# Probability that a dielectric mask stays free of nuclei

Selective epitaxy requires growth on the exposed crystal while the dielectric mask stays bare. This page derives the probability that a mask of area $A$ carries no nucleus after an exposure time $t$, when nuclei come from two sources: the intact dielectric surface, and damaged sites that were present before growth began. The result is

$$P(t)=\exp\left\{-A\left[Jt+N_d\left(1-e^{-kt}\right)\right]\right\}.$$

The two sources enter differently. The intact surface can produce nuclei for as long as the exposure lasts, whereas a damaged site is used up when it activates.

## Symbols and premises

| Symbol | Meaning | Unit |
|---|---|---|
| $A$ | total mask area | cm² |
| $t$ | time since the precursor reached the mask | s |
| $J$ | intrinsic nucleation rate per area | cm⁻² s⁻¹ |
| $N_d$ | mean density of damaged sites | cm⁻² |
| $k$ | activation rate of one dormant site | s⁻¹ |
| $m=N_dA$ | mean number of damaged sites on the mask | 1 |

A *nucleus* is a cluster that has become stable and remains on the mask. The mask is *clean* at time $t$ if no nucleus has formed between 0 and $t$. The derivation uses four premises.

1. **Start.** At $t=0$ the mask is clean and every damaged site is dormant. Temperature, pressure and gas composition are constant afterwards, and $J$ and $k$ are taken as constants.
2. **Intrinsic nucleation.** While the mask is clean, the intact surface forms a nucleus in a short interval $dt$ with probability $JA\,dt+o(dt)$, whatever happened earlier. The damaged sites are treated as points, so they take no area away from $A$.
3. **Number of sites.** The damaged sites are scattered as a homogeneous Poisson process of density $N_d$. The number $n$ of sites on the mask therefore has the probability
$$p_n=e^{-m}\frac{m^n}{n!},\qquad n=0,1,2,\dots$$
No sites are created or healed during the exposure.
4. **Activation.** While the mask is clean, each dormant site forms a nucleus in $dt$ with probability $k\,dt+o(dt)$. In each such interval the sites act independently of one another and of the intact surface.

Here $o(dt)$ stands for terms that vanish faster than $dt$.

## Step 1: a mask with a known number of sites

Suppose first that the mask has exactly $n$ damaged sites. Let $Q_n(t)$ be the probability that it is clean at time $t$.

If the mask is clean at $t$, all $n$ sites are still dormant, because an activated site would have left a nucleus. To be clean at $t+dt$ as well, the mask must pass the interval without an intrinsic nucleus and without an activation. By premises 2 and 4 these conditions are independent, so their probabilities multiply:

$$Q_n(t+dt)=Q_n(t)\,(1-JA\,dt)(1-k\,dt)^n+o(dt).$$

Expanding the product to first order in $dt$ gives

$$(1-JA\,dt)(1-k\,dt)^n=1-(JA+nk)\,dt+o(dt).$$

Subtract $Q_n(t)$, divide by $dt$ and let $dt\to0$:

$$\frac{dQ_n}{dt}=-(JA+nk)\,Q_n,\qquad Q_n(0)=1.$$

The coefficient is constant, so the solution is

$$Q_n(t)=e^{-JAt}\,e^{-nkt}. \tag{1}$$

The equation for $Q_n$ contains no gain term, since a mask that has received a nucleus does not become clean again. What happens after the first nucleus therefore has no influence on $Q_n$. Even if a nucleus suppresses later nucleation nearby, equation (1) stays the same.

## Step 2: averaging over the unknown number of sites

The number of sites on a given mask is unknown, but premise 3 gives its distribution. The law of total probability yields

$$P(t)=\sum_{n=0}^{\infty}p_n\,Q_n(t)
=e^{-JAt}\,e^{-m}\sum_{n=0}^{\infty}\frac{m^n}{n!}\,e^{-nkt}.$$

Write $S=e^{-kt}$ for the probability that a single site, considered alone, is still dormant at $t$. Each term of the sum is then $(mS)^n/n!$, and the sum is the exponential series:

$$\sum_{n=0}^{\infty}\frac{(mS)^n}{n!}=e^{mS}.$$

Hence

$$P(t)=e^{-JAt}\,e^{-m}\,e^{mS}=e^{-JAt}\,e^{-m(1-S)}.$$

Insert $m=N_dA$ and $S=e^{-kt}$:

$$\boxed{P(t)=\exp\left\{-A\left[Jt+N_d\left(1-e^{-kt}\right)\right]\right\}} \tag{2}$$

This is the stated result. It holds under premises 1 to 4, and no step required $kt$ or $m$ to be small.

## Step 3: the site factor from small cells

The factor $e^{-m(1-S)}$ can also be obtained without the Poisson sum. Divide the mask into $w$ equal cells, with $w>m$. Let each cell hold one damaged site with probability $m/w$ and none otherwise, independently of the other cells. As $w\to\infty$ at fixed $m$, the binomial number of sites tends to the Poisson distribution of premise 3.

A cell produces no defect nucleus if it has no site, or if it has one that is still dormant. The probability of this is

$$\left(1-\frac{m}{w}\right)+\frac{m}{w}S=1-\frac{m(1-S)}{w}.$$

All $w$ cells must be quiet, so the site factor is

$$\lim_{w\to\infty}\left[1-\frac{m(1-S)}{w}\right]^w=e^{-m(1-S)}.$$

This agrees with step 2. It also explains the combination $N_d(1-e^{-kt})$: it is the density of sites, multiplied by the probability that a site taken alone has activated by time $t$.

## What the formula says

In this section $J$, $N_d$ and $k$ are positive unless a limit is stated.

### The risk falls with time

The hazard $\lambda(t)$ is defined so that $\lambda\,dt$ is, to first order, the probability that a mask clean at $t$ receives its first nucleus in the next $dt$. From equation (2),

$$\lambda(t)=-\frac{d\ln P}{dt}=A\left(J+N_dk\,e^{-kt}\right). \tag{3}$$

It starts at $A(J+N_dk)$ and decreases towards $AJ$. If $N_dk>J$, the damaged sites dominate the hazard at first. The two contributions become equal when $N_dk\,e^{-kt}=J$, that is, at

$$t_\times=\frac1k\ln\frac{N_dk}{J}. \tag{4}$$

If $N_dk\le J$, the site contribution is below the intrinsic one at every $t>0$.

### A surviving mask has fewer sites on average

Bayes' theorem gives the distribution of the number of sites on a mask that is known to be clean at $t$:

$$\Pr(n\mid\text{clean at }t)=\frac{p_nQ_n(t)}{P(t)}
=\frac{e^{-m}m^nS^n/n!}{e^{-m(1-S)}}
=e^{-mS}\frac{(mS)^n}{n!}.$$

The intrinsic factor has cancelled. The distribution is again Poisson, with the mean reduced from $m$ to $m\,e^{-kt}$. No site on this mask has been repaired. Masks with many sites are more likely to have dropped out of the clean group, and this selection lowers the mean.

The probability that such a mask stays clean for a further time $\tau$ follows from equation (2) as a ratio:

$$\frac{P(t+\tau)}{P(t)}=\exp\left\{-A\left[J\tau+N_d\,e^{-kt}\left(1-e^{-k\tau}\right)\right]\right\}. \tag{5}$$

This is equation (2) for a mask with site density $N_d\,e^{-kt}$, in agreement with the Bayesian result.

### Long exposures

For $kt\to\infty$ the site factor tends to $e^{-N_dA}$, which is the Poisson probability $p_0$ that the mask has no damaged site at all. With $J=0$ the clean probability would level off at this value. With $J>0$ the factor $e^{-JAt}$ takes it to zero.

### The random number of sites matters

It is tempting to replace $n$ in equation (1) by its mean $m$. This gives

$$P_{\text{mean}}(t)=\exp\left\{-A\left[J+N_dk\right]t\right\}. \tag{6}$$

To compare it with equation (2), start from $e^{-u}<1$ for $u>0$ and integrate from 0 to $x=kt$. The result is $1-e^{-x}<x$. The exponent in equation (2) is therefore smaller in magnitude than that in equation (6), and

$$P(t)>P_{\text{mean}}(t)\qquad\text{for }t>0.$$

Using the mean number underestimates the clean probability. The reason is that $e^{-nkt}$ is a convex function of $n$, so its average over $n$ lies above its value at the average $n$.

### An array of separate spacers

The exponent in equation (2) is proportional to $A$. For spacers with areas $A_1,A_2,\dots$ and the same $J$, $N_d$ and $k$,

$$\prod_iP(A_i,t)=P\left(\sum_iA_i,\,t\right).$$

The probability that the whole array is clean therefore depends on the total area. The number of spacers and their individual shapes drop out.

### Reading the parameters from clean fractions

Define $y(t)=-\ln P(t)/A$, which equation (2) turns into

$$y(t)=Jt+N_d\left(1-e^{-kt}\right).$$

At late times this curve approaches the straight line $N_d+Jt$. The slope of that line gives $J$ and its intercept gives $N_d$. The initial slope, $J+N_dk$, then gives $k$.

Short exposures contain less information. Integrating $1-e^{-u}<u$ from 0 to $x$ gives $x-1+e^{-x}<x^2/2$, so that $1-e^{-x}>x-x^2/2$. Together with the upper bound found above,

$$(J+N_dk)t-\tfrac12N_d(kt)^2<y(t)<(J+N_dk)t\qquad\text{for }t>0.$$

To first order in $t$, the data thus determine the sum $J+N_dk$ and leave its division between the two sources open.

## The longest exposure for a required clean probability

Let $P_*$ be the required probability, with $0<P_*<1$, and set $L=-\ln P_*$. For positive $J$, $N_d$ and $k$ the quantity $A[Jt+N_d(1-e^{-kt})]$ rises continuously and strictly from 0 to infinity. There is therefore exactly one time $t_*$ at which $P=P_*$, and the requirement $P\ge P_*$ is met for all $t\le t_*$.

To find it, use the dimensionless quantities

$$x=kt_*,\qquad r=\frac{N_dk}{J}.$$

Since $AJt_*=mx/r$, the condition $P(t_*)=P_*$ reads

$$m\left(\frac{x}{r}+1-e^{-x}\right)=L.$$

Multiply by $r/m$ and collect the constants in $g=r(1-L/m)$:

$$x+g=r\,e^{-x}.$$

Multiplication by $e^{x+g}$ gives

$$(x+g)\,e^{x+g}=r\,e^{g}.$$

The Lambert function $W$ is defined by $W(z)\,e^{W(z)}=z$. For $z>0$ it has one real value, and $r\,e^g$ is positive. Hence $x+g=W(r\,e^g)$, and

$$t_*=\frac1k\left[W\left(r\,e^{g}\right)-g\right],\qquad g=r\left(1-\frac{L}{N_dA}\right). \tag{7}$$

As a check, $P_*\to1$ means $L\to0$ and $g\to r$. Then $W(r\,e^r)=r$ and $t_*\to0$, as it must.

## Numerical illustration: a Si₃N₄ spacer array

Consider a model Si₃N₄ spacer array with a total area of 0.01 cm² and damaged sites left by plasma etching. It is exposed to the growth gas for 300 s. The three kinetic parameters are assumed: $J=$ 0.02 cm⁻² s⁻¹, $N_d=$ 20 cm⁻² and $k=$ 0.005 s⁻¹. The results below belong to this model and are not measured properties of Si₃N₄.

The mean number of damaged sites on the array is $m=N_dA=$ 0.200, and $kt=$ 1.50. The magnitude of the exponent in equation (2) is built up as follows.

| Quantity | Value |
|---|---|
| intrinsic part, $AJt$ | 0.0600 |
| activation probability of a site taken alone, $1-e^{-kt}$ | 0.777 |
| site part, $N_dA(1-e^{-kt})$ | 0.155 |
| sum of the two parts | 0.215 |
| clean probability, $P(t)$ | 0.806 |

The site part is the larger of the two. Equation (4) gives $t_\times=$ 322 s, which is later than the end of the exposure, so the damaged sites dominate the hazard throughout.

Replacing the random number of sites by its mean, as in equation (6), would give 0.698 instead of 0.806.

How does the error of using the mean number of sites develop with the exposure time? The figure compares equations (2) and (6) at fixed $A=$ 0.01 cm², $J=$ 0.02 cm⁻² s⁻¹, $N_d=$ 20 cm⁻² and $k=$ 0.005 s⁻¹. The two curves start together, but equation (6) soon falls well below equation (2), because it lets the damaged sites keep producing nuclei at their initial rate.

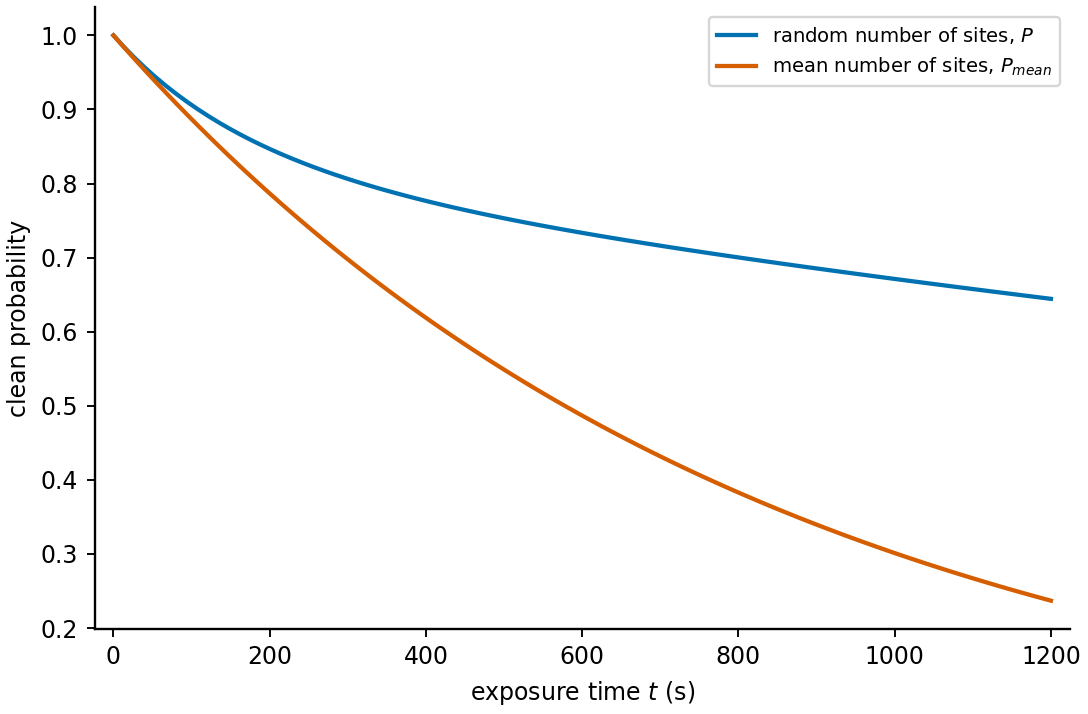

If the array is found clean after this exposure, the mean number of dormant sites on it is 0.0446. By equation (5), it then survives a second exposure of the same length with probability 0.910, which is higher than the value for the first.

Finally, let the required clean probability be $P_*=$ 0.9. Equation (7), with $r=$ 5 and $g=$ 2.37, gives a longest permitted exposure of $t_*=$ 108 s. This is shorter than the exposure considered above, so in this model the longer exposure misses the requirement.